Concentric layers against stacked discs in a cylindrical pore

A lamellar block copolymer in a cylindrical hole can wrap its layers around the axis or stack them as discs along it. Wrapping lets one block cover the whole side wall, but it bends every layer. The derivation below compares the free energies of these two structures and finds the wall preference at which they are equal.

1. Premises and conventions

The hole is a straight circular cylinder of radius R and height H. The coordinate r is the distance from its axis, and z runs along the axis. "Per length" means per unit of H.

(a) The copolymer is a symmetric AB diblock melt. Its blocks have equal volumes and equal stiffness. Flat, unstrained lamellae have period L0 and free energy density f0. One period holds one A domain and one B domain, each of thickness L0/2.

(b) The layers are described by a function φ(r, z) with the dimension of length. Domain centres lie on the surfaces φ = j L0/2 with integer j, and A and B alternate with j. The local period is L0/|∇φ|, and the layer normal is n = ∇φ/|∇φ|. Relative to flat lamellae, the elastic energy density is

f = (B/2)(|∇φ| − 1)² + (K/2)(∇·n)².   (1)

B > 0 is the compression modulus, an energy per volume. K > 0 is the bending constant, an energy per length.

(c) The side wall has tension γ_AS where it touches A and γ_BS where it touches B, both in energy per area.

(d) The two end faces of the hole have the same tension towards A and B. Their energy is therefore the same for both structures.

(e) There is no period mismatch. The radius is R = m L0/2 with integer m, so a domain centre can lie on the axis and another on the wall. The height is a whole number of periods.

(f) R is much larger than L0. Section 4 shows how this premise enters.

(g) Close to the axis the curvature is too strong for equation (1). The region r < rc is treated as a core, and its excess free energy over flat lamellae is Ec per length.

2. Free energy of the stacked discs

For discs, φ = z up to a constant shift. Then |∇φ| = 1 and n is the constant unit vector along the axis, so ∇·n = 0. Both terms of equation (1) vanish.

Along the wall, each period L0 shows a length L0/2 of A and a length L0/2 of B. The wall energy of one period is

2πR [γ_AS L0/2 + γ_BS L0/2] = πR L0 (γ_AS + γ_BS).

Division by L0 gives the wall energy per length. With the bulk term, and without the common energy of the end faces,

F_disc/H = πR² f0 + πR (γ_AS + γ_BS).   (2)

3. Free energy of the concentric layers

Step 1: the layer spacing. For concentric layers φ depends on r alone and increases outwards. The normal is then the radial unit vector, whatever the spacing. The bending term therefore does not depend on the spacing, while the compression term is a square and cannot be negative. It is zero for φ = r. This choice puts a domain centre on the axis, at φ = 0, and one on the wall, at φ = R = m L0/2. Premise (e) thus allows the unstrained spacing, and that spacing has the lowest energy among concentric arrangements.

Step 2: the divergence. In Cartesian coordinates across the hole, n = (x/r, y/r) with r = √(x² + y²). Differentiation gives

∂(x/r)/∂x = 1/r − x²/r³,
∂(y/r)/∂y = 1/r − y²/r³.

Their sum is 2/r − r²/r³ = 1/r. Hence ∇·n = 1/r, and the energy density outside the core is K/(2r²).

Step 3: the integral. A ring between r and r + dr has area 2πr dr. The bending energy per length is

∫ from rc to R of [K/(2r²)] 2πr dr = πK ∫ from rc to R of dr/r = πK ln(R/rc).

The core adds Ec, so the excess of the concentric structure over flat lamellae is

E_conc = πK ln(R/rc) + Ec.   (3)

Step 4: the wall. A domain centre lies on the wall, so one block covers all of it. Either block can take this place. Exchanging A and B throughout the structure leaves the elastic energy and the core energy unchanged, because premise (a) gives the blocks equal volumes and equal stiffness. The block with the lower wall tension therefore gives the lower total:

F_conc/H = πR² f0 + πK ln(R/rc) + Ec + 2πR min(γ_AS, γ_BS).   (4)

4. Where the condition R ≫ L0 enters

Equation (3) treats a set of separate layers as a continuum. Counting the layers one by one shows what this replaces.

Divide the hole into m cylindrical shells, each of thickness L0/2 and each reaching from one domain centre to the next. Every shell is one copolymer monolayer with A on one side and B on the other. Shell j has its middle surface at

r_j = (j − 1/2) L0/2,   j = 1, 2, ..., m.

Let g(c) be the bending energy of a monolayer per area of its middle surface, with curvature c counted positive when A is on the inside. Exchanging the labels A and B turns a layer of curvature c into one of curvature −c. With equal blocks the energy does not change, so g(c) = g(−c), and the expansion of g has no linear term. Its first term is quadratic. A shell of thickness L0/2 with the energy density of equation (1) has

g = (L0/2)(K/2) c² = K L0 c²/4.

With c² = 1/r_j² and perimeter 2πr_j, shell j contributes per length

2πr_j × K L0/(4 r_j²) = πK L0/(2 r_j) = πK/(j − 1/2).

The innermost shell, j = 1, reaches the axis. It is assigned to the core, which sets rc = L0/2 and therefore R/rc = m. The other shells sum to

πK Σ (j = 2 to m) 1/(j − 1/2) = πK [ψ(m + 1/2) − ψ(3/2)].   (5)

Here ψ is the digamma function. The sum follows from its recurrence ψ(x + 1) = ψ(x) + 1/x, applied from x = 3/2 to x = m − 1/2. For large m,

ψ(m + 1/2) = ln m + 1/(24m²) + terms of order 1/m⁴.

The shell sum is therefore

πK ln(R/rc) − πK ψ(3/2) + πK/(24m²) + ...,   with ψ(3/2) = 0.0365.

The first term is the continuum result. The second does not depend on R, so it belongs in Ec. The third vanishes as R/L0 grows.

The next even term of g is proportional to c⁴. Multiplied by the perimeter, it gives a sum over 1/(j − 1/2)³. This sum converges, and the part missing beyond j = m falls as 1/(2m²). It too supplies a constant for Ec and a remainder that vanishes for R ≫ L0. The logarithm thus carries the dependence on R that survives in this limit, while Ec collects the constants.

5. The cutoff and the core energy belong together

The radius rc marks a division of the energy and can be moved. Suppose a second cutoff rc′ is chosen, still inside the hole. The total in equation (3) must stay the same:

πK ln(R/rc′) + Ec′ = πK ln(R/rc) + Ec.

Solving for the new core energy gives

Ec′ = Ec + πK ln(rc′/rc).   (6)

A larger core takes over the bending energy of the ring that it absorbs. A value of Ec therefore has a meaning together with its rc, and every result that contains both through equation (3) is independent of the choice.

6. The switching condition

For any two real numbers, the smaller one is half of their sum minus half of their distance:

min(γ_AS, γ_BS) = (γ_AS + γ_BS)/2 − |γ_AS − γ_BS|/2.

Multiplication by 2πR gives the wall term of equation (4):

2πR min(γ_AS, γ_BS) = πR (γ_AS + γ_BS) − πR |γ_AS − γ_BS|.

Subtract equation (2) from equation (4). The bulk term πR² f0 and the sum of the tensions cancel:

(F_conc − F_disc)/H = πK ln(R/rc) + Ec − πR |γ_AS − γ_BS|.   (7)

The first two terms are the price of wrapping the layers. The last is the gain from covering the wall with its preferred block. Its factor is πR, half the perimeter, because the discs already place the preferred block on half of the wall.

Concentric layers have the lower free energy when the right side of equation (7) is negative. Division by πR > 0 gives

|γ_AS − γ_BS| > Γ,   with   Γ = (K/R) ln(R/rc) + Ec/(πR).   (8)

Below Γ the stacked discs have the lower free energy, and at Γ the two are equal. The sign of γ_AS − γ_BS decides which block covers the wall, but it does not affect the threshold.

7. How the threshold changes with hole radius

At fixed K, rc and Ec, differentiation of equation (8) gives

dΓ/dR = −[K (ln(R/rc) − 1) + Ec/π]/R².   (9)

For Ec ≥ 0 and R > e rc, where e is the base of natural logarithms, the bracket is positive. The threshold then falls as the hole widens. The reason can be read from equation (7): the wall gain grows in proportion to R, while the bending cost grows as ln R. The range of tension differences in which the discs have the lower free energy, |γ_AS − γ_BS| < Γ, is therefore narrower in a wider hole.

8. Numerical illustration: a contact hole

Take a model high-χ copolymer with L0 = 10 nm in a contact hole of radius R = 60 nm. Then R/L0 = 6 and m = 2R/L0 = 12. This is an even integer, so premise (e) holds for the radius, and the same block sits on the axis and on the wall. The cutoff is rc = L0/2 = 5 nm.

The bending constant is assumed to be K = 5 × 10⁻¹² J/m, and the core energy for this cutoff is assumed to be Ec = 2 × 10⁻¹¹ J/m. The results below belong to this model.

Cost of wrapping, from equation (3):

Bending: πK ln(R/rc) = 3.90 × 10⁻¹¹ J/m
Core: Ec = 2 × 10⁻¹¹ J/m
Total: E_conc = 5.90 × 10⁻¹¹ J/m

Threshold, from equation (8):

Bending part: (K/R) ln(R/rc) = 2.07 × 10⁻⁴ J/m²
Core part: Ec/(πR) = 1.06 × 10⁻⁴ J/m²
Total: Γ = 3.13 × 10⁻⁴ J/m²

The shell count of Section 4 tests the continuum step at this radius. After the constant −ψ(3/2) has been assigned to the core, the sum in equation (5) differs from πK ln(R/rc) by 2.9 × 10⁻⁴ πK. This is less than one thousandth of the logarithmic term.

Now compare two sidewall treatments with assumed wall preferences.

Treatment 1: |γ_AS − γ_BS| = 5 × 10⁻⁴ J/m². This lies above Γ. Equation (7) gives (F_conc − F_disc)/H = −3.52 × 10⁻¹¹ J/m, so the concentric layers have the lower free energy.

Treatment 2: |γ_AS − γ_BS| = 2 × 10⁻⁴ J/m². This lies below Γ. Equation (7) gives (F_conc − F_disc)/H = 2.13 × 10⁻¹¹ J/m, so the stacked discs have the lower free energy.

The threshold Γ falls as the hole widens, meeting the tension difference of Treatment 1 at a radius below that of the model hole and the tension difference of Treatment 2 at a radius above it. The plot shows Γ from equation (8) against R, with K = 5 × 10⁻¹² J/m, rc = 5 nm and Ec = 2 × 10⁻¹¹ J/m held fixed; premise (e) selects the radii R = m L0/2 on this curve. Concentric layers have the lower free energy above the curve, and stacked discs below it.

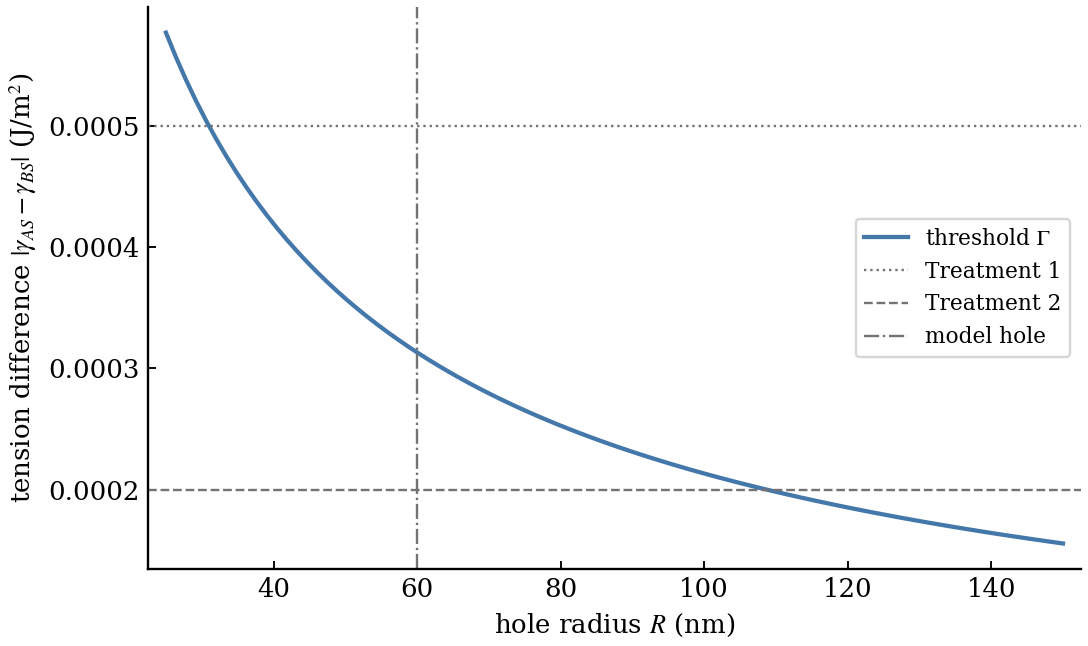

For this model hole, a sidewall meant to favour discs must keep the difference between its two block tensions below 3.13 × 10⁻⁴ J/m², and a sidewall meant to favour concentric layers must exceed that value.